\section{Largest groove pitch without islands between the grooves}

Straight parallel grooves of pitch $p$ collect adatoms deposited at the rate $F$ on a surface where they diffuse with the diffusivity $D$. If islands nucleate wherever the adatom density reaches a threshold $n_c$, the surface between the grooves stays free of islands for
\begin{equation}
p<p_{\max}=\sqrt{\frac{8Dn_c}{F}} .
\label{eq:result}
\end{equation}
The derivation below starts from an empty surface, so that it covers the onset of deposition as well as the stationary state.

\subsection{Premises and conventions}

The coordinate $x$ runs along the surface at right angles to the grooves, and $y$ runs along them. The adatom density $n$ is a number per area, $F$ is a number of atoms per area and time, and $D$ is defined by Fick's law, $j=-D\,\partial n/\partial x$, where $j$ is the number of adatoms that cross a unit length of a line $x=\mathrm{const}$ per time in the direction of increasing $x$. The premises are as follows.

\begin{enumerate}
\item The grooves are infinitely long absorbing lines at $x=0,\pm p,\pm 2p,\dots$ Each adatom that reaches a groove is absorbed and does not return, so $n=0$ there. A finite groove opening is treated in Section~\ref{sec:extensions}.
\item Deposition starts at $t=0$ on a surface without adatoms and continues at the uniform, constant rate $F$.
\item The wetting layer between the grooves is complete. Adatoms on it neither desorb nor attach to steps or defects, and they migrate without drift, with a constant $D$.
\item An island nucleates between the grooves where and when $n$ reaches $n_c$, and none nucleates where $n<n_c$. The threshold $n_c>0$ is uniform and constant.
\end{enumerate}

A pitch is called admissible if the density between the grooves stays below $n_c$ at all times and also in the stationary limit $t\to\infty$. The quantity sought is the upper bound $p_{\max}$ of the admissible pitches.

\subsection{Balance of adatoms}

Deposition, grooves and initial state do not depend on $y$, so neither does $n$. All intervals between neighbouring grooves are equivalent, and it suffices to treat $0<x<p$. Consider the strip between $x$ and $x+\Delta x$, per unit length along $y$. It holds $n\,\Delta x$ adatoms, gains $F\,\Delta x$ per time by deposition and $j(x)$ through its left edge, and loses $j(x+\Delta x)$ through its right edge. Division by $\Delta x$ and the limit $\Delta x\to0$ give
\begin{equation}
\frac{\partial n}{\partial t}=F-\frac{\partial j}{\partial x}
=F+D\,\frac{\partial^2 n}{\partial x^2},
\label{eq:balance}
\end{equation}
with the conditions
\begin{equation}
n(0,t)=n(p,t)=0,\qquad n(x,0)=0 .
\label{eq:conditions}
\end{equation}
This equation holds as long as no island has formed between the grooves, because an island would be a further sink. That is sufficient here: the question is whether the island-free solution ever reaches $n_c$.

\subsection{Stationary density}

In the stationary state the left side of Eq.~\eqref{eq:balance} vanishes, and
\begin{equation}
\frac{d^2 n_s}{dx^2}=-\frac{F}{D}.
\end{equation}
Two integrations give $n_s=-Fx^2/(2D)+c_1x+c_0$. The condition at $x=0$ requires $c_0=0$, and the condition at $x=p$ then requires $c_1=Fp/(2D)$. Hence
\begin{equation}
n_s(x)=\frac{F}{2D}\,x(p-x)
=\frac{F}{2D}\left[\frac{p^2}{4}-\left(x-\frac p2\right)^2\right].
\label{eq:profile}
\end{equation}
The second form shows that the density is largest midway between the grooves, where the square vanishes:
\begin{equation}
n_{\mathrm{peak}}=n_s\!\left(\frac p2\right)=\frac{Fp^2}{8D}.
\label{eq:peak}
\end{equation}

The currents confirm the balance. At the left groove $j(0)=-D\,n_s'(0)=-Fp/2$, where the minus sign denotes motion towards the groove. By symmetry the right groove receives $Fp/2$ from the same interval. Together they take up $Fp$ per unit length and time, which equals the deposition on the interval.

The number of adatoms on the interval, per unit length, is
\begin{equation}
\int_0^p n_s\,dx=\frac{F}{2D}\left(\frac{p^3}{2}-\frac{p^3}{3}\right)=\frac{Fp^3}{12D}.
\label{eq:number}
\end{equation}
Division by $p$ gives the mean density $Fp^2/(12D)$, which is two thirds of the peak density. Division of Eq.~\eqref{eq:number} by the arrival rate $Fp$ gives the mean time $p^2/(12D)$ that an adatom spends on the surface before a groove absorbs it.

\subsection{Approach to the stationary state}

The stationary peak decides the question if the density does not exceed it earlier. To show this, let $v=\partial n/\partial t$. Differentiation of Eq.~\eqref{eq:balance} with respect to time removes the constant $F$:
\begin{equation}
\frac{\partial v}{\partial t}=D\,\frac{\partial^2 v}{\partial x^2},\qquad
v(0,t)=v(p,t)=0,\qquad v(x,0^+)=F .
\label{eq:rate}
\end{equation}
The boundary values follow because $n$ stays zero at the grooves. The initial value follows from Eq.~\eqref{eq:balance}, since the empty surface has no curvature of $n$ at interior points.

Equation~\eqref{eq:rate} is a diffusion equation without source, with initial values $F$ and boundary values zero. By the strong maximum principle for bounded solutions,
\begin{equation}
0<v(x,t)<F\qquad (0<x<p,\ t>0).
\label{eq:bounds}
\end{equation}
Three consequences follow.

First, $v>0$ means that the density grows steadily at each interior point. It therefore stays below its limit for $t\to\infty$.

Second, $v<F$ in Eq.~\eqref{eq:balance} gives $D\,\partial^2n/\partial x^2=v-F<0$. The profile is concave at every time $t>0$. It is also symmetric about $x=p/2$, because the equation and its conditions are. A strictly concave symmetric profile has its single maximum at the centre, so the midpoint is the first place where $n_c$ can be reached.

Third, integration of $v<F$ over time gives $n<Ft$. The threshold is thus not reached before the time $n_c/F$, whatever the pitch.

It remains to identify the limit. The sine series of the constant $F$ on $0<x<p$ is
\begin{equation}
F=\sum_{m=1,3,5,\dots}\frac{4F}{\pi m}\sin\frac{m\pi x}{p}.
\end{equation}
In Eq.~\eqref{eq:rate} the term with index $m$ decays at the rate
\begin{equation}
\lambda_m=\frac{m^2\pi^2D}{p^2}.
\end{equation}
Integration of each term of $v$ from time $0$ to $t$ contributes the factor $(1-e^{-\lambda_mt})/\lambda_m$, and
\begin{equation}
n(x,t)=\frac{4Fp^2}{\pi^3D}\sum_{m=1,3,5,\dots}\frac{1}{m^3}
\sin\frac{m\pi x}{p}\left(1-e^{-\lambda_mt}\right).
\label{eq:series}
\end{equation}
For $t\to\infty$ the exponentials vanish. The remaining sum is the sine series of $n_s$, because it vanishes at both grooves and its second derivative is $-F/D$, term by term. Hence $n(x,t)$ rises to $n_s(x)$ and stays below it at every finite time.

The duration of the rise follows from the midpoint, where $\sin(m\pi/2)=(-1)^k$ for $m=2k+1$. With
\begin{equation}
\sum_{k=0}^{\infty}\frac{(-1)^k}{(2k+1)^3}=\frac{\pi^3}{32},
\end{equation}
Eq.~\eqref{eq:series} becomes
\begin{equation}
1-\frac{n(p/2,t)}{n_{\mathrm{peak}}}
=\frac{32}{\pi^3}\sum_{k=0}^{\infty}\frac{(-1)^k}{(2k+1)^3}\,e^{-(2k+1)^2t/\tau},
\qquad \tau=\frac{p^2}{\pi^2D}.
\label{eq:deficit}
\end{equation}
The terms alternate in sign and decrease in magnitude, so the sum is smaller than its first term. The midpoint density therefore falls short of its stationary value by a fraction smaller than $(32/\pi^3)\,e^{-t/\tau}$.

\subsection{The largest pitch}

The largest density at any place and time, including the stationary limit, is $n_{\mathrm{peak}}$. A pitch is admissible precisely if
\begin{equation}
\frac{Fp^2}{8D}<n_c .
\label{eq:criterion}
\end{equation}
Both sides are positive, and so is $p$. Multiplication by $8D/F$ and the square root give Eq.~\eqref{eq:result}.

The condition is sufficient and necessary under the stated premises. For $p<p_{\max}$ the density stays below $n_c$ everywhere. For $p>p_{\max}$ the midpoint density rises continuously from zero towards a value above $n_c$, so it reaches $n_c$ after a finite time and an island nucleates between the grooves. At $p=p_{\max}$ the density approaches $n_c$ without reaching it at a finite time; this pitch is the bound of the admissible range and does not belong to it.

The island-free solution also shows how much of the surface is at risk above the bound. Setting $n_s(x)=n_c$ in the second form of Eq.~\eqref{eq:profile} gives
\begin{equation}
\left(x-\frac p2\right)^2=\frac{p^2}{4}-\frac{2Dn_c}{F}=\frac{p^2-p_{\max}^2}{4}.
\end{equation}
The stationary solution without islands thus exceeds the threshold in a central strip of width
\begin{equation}
b=\sqrt{p^2-p_{\max}^2}\qquad(p>p_{\max}).
\label{eq:strip}
\end{equation}
This width grows as a square root from zero. A pitch slightly above the bound therefore opens a strip that is wide compared with the excess $p-p_{\max}$, since $b/(p-p_{\max})=\sqrt{(p+p_{\max})/(p-p_{\max})}$.

For a prescribed pitch, Eq.~\eqref{eq:criterion} limits the deposition rate instead:
\begin{equation}
F<F_{\max}=\frac{8Dn_c}{p^2}.
\label{eq:fluxlimit}
\end{equation}
Doubling the pitch lowers the permitted rate by a factor of four.

\subsection{Groove direction, groove opening and temperature}
\label{sec:extensions}

\paragraph{Direction.} On a surface with anisotropic diffusion, $D$ is replaced by a symmetric tensor with principal values $D_1$ and $D_2$. Since $n$ does not depend on $y$, the current across the grooves is $j_x=-D_{xx}\,\partial n/\partial x$, and the current along them does not vary with $y$ and drops out of the balance. All results hold with
\begin{equation}
D=D_{xx}=D_1\cos^2\theta+D_2\sin^2\theta,
\label{eq:tensor}
\end{equation}
where $\theta$ is the angle between the normal of the grooves, taken in the surface, and the principal axis that belongs to $D_1$. The bound $p_{\max}$ is largest if the direction of fast diffusion is at right angles to the grooves.

\paragraph{Opening.} Let each groove have an opening of width $w$ that absorbs all atoms arriving in it, whether by diffusion or directly from the beam. The adatoms then diffuse on a plateau of width $p-w$ with zero density at both edges. Equation~\eqref{eq:peak} holds with $p-w$ in place of $p$, and the condition becomes
\begin{equation}
p<w+\sqrt{\frac{8Dn_c}{F}} .
\label{eq:opening}
\end{equation}
A pitch that satisfies Eq.~\eqref{eq:result} also satisfies this condition.

\paragraph{Temperature.} Let the diffusivity follow the Arrhenius law $D=D_0\,e^{-E/(k_BT)}$ with constant $D_0$ and $E$. Then
\begin{equation}
p_{\max}=\sqrt{\frac{8D_0n_c}{F}}\;e^{-E/(2k_BT)} .
\label{eq:arrhenius}
\end{equation}
At fixed $F$ and $n_c$ the logarithmic derivative is
\begin{equation}
\frac{d\ln p_{\max}}{dT}=\frac{E}{2k_BT^2}.
\end{equation}
The bound rises with temperature as if it were activated with half the diffusion barrier, because the pitch enters the peak density as a square.

\subsection{Numerical illustration}

Consider a model of Ge deposition on groove-patterned Si(001) at 700 $^\circ$C, that is, $T=$ 973.15 K. The grooves are narrow lines, as in the first premise. The deposition rate is set to $F=$ 0.3 nm$^{-2}\,$s$^{-1}$. The diffusion across the grooves is described by an assumed prefactor $D_0=$ 0.001 cm$^2\,$s$^{-1}$ and an assumed barrier $E=$ 1.0 eV, and nucleation by an assumed threshold $n_c=$ 0.01 nm$^{-2}$ at this temperature. The results below are those of the model with these parameters.

The Arrhenius law gives
\begin{equation}
D=D_0\,e^{-E/(k_BT)}=0.662\ \mu\mathrm{m}^2\,\mathrm{s}^{-1},
\end{equation}
and Eq.~\eqref{eq:result} gives the largest pitch
\begin{equation}
p_{\max}=\sqrt{\frac{8Dn_c}{F}}=420\ \mathrm{nm}.
\end{equation}
At this pitch the time constant of the rise in Eq.~\eqref{eq:deficit} is $\tau=$ 0.0270 s.

A pattern with the pitch $p=$ 300 nm lies below the bound. Its peak density from Eq.~\eqref{eq:peak} is 0.00509 nm$^{-2}$, which is below $n_c$, so no islands nucleate between its grooves. According to Eq.~\eqref{eq:fluxlimit}, this pattern stays free of such islands for deposition rates below $F_{\max}=$ 0.589 nm$^{-2}\,$s$^{-1}$.

The deposition rate $F$ sets the bound $p_{\max}$, which is plotted here for the fixed temperature of 700 $^\circ$C and the fixed threshold $n_c=$ 0.01 nm$^{-2}$. Pitches below the curve are free of islands between the grooves, and this range narrows as the rate rises. The curve meets the pitch of 300 nm at $F_{\max}$, so the pattern is admissible only to the left of this crossing.

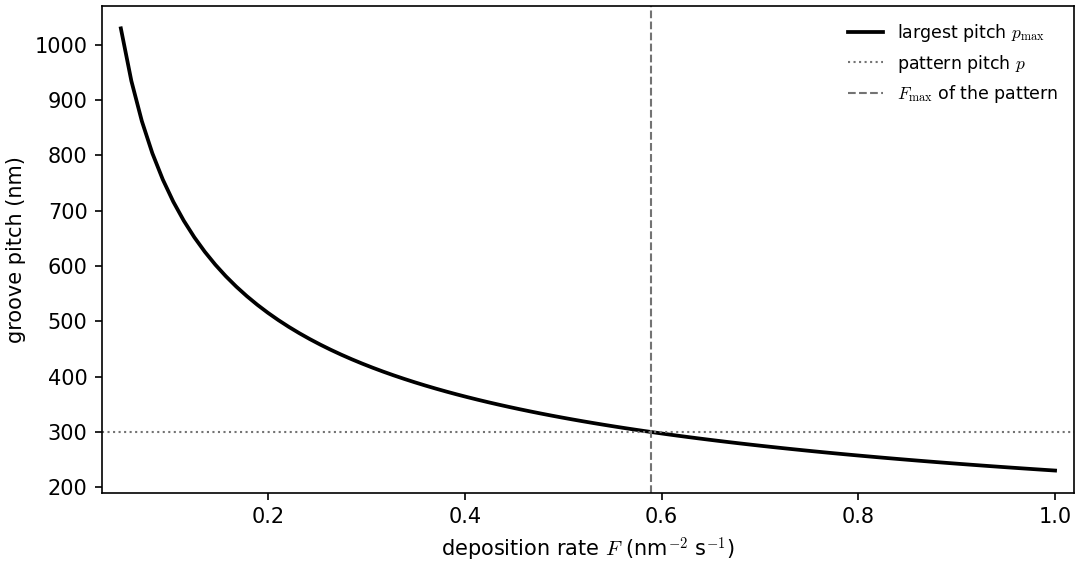

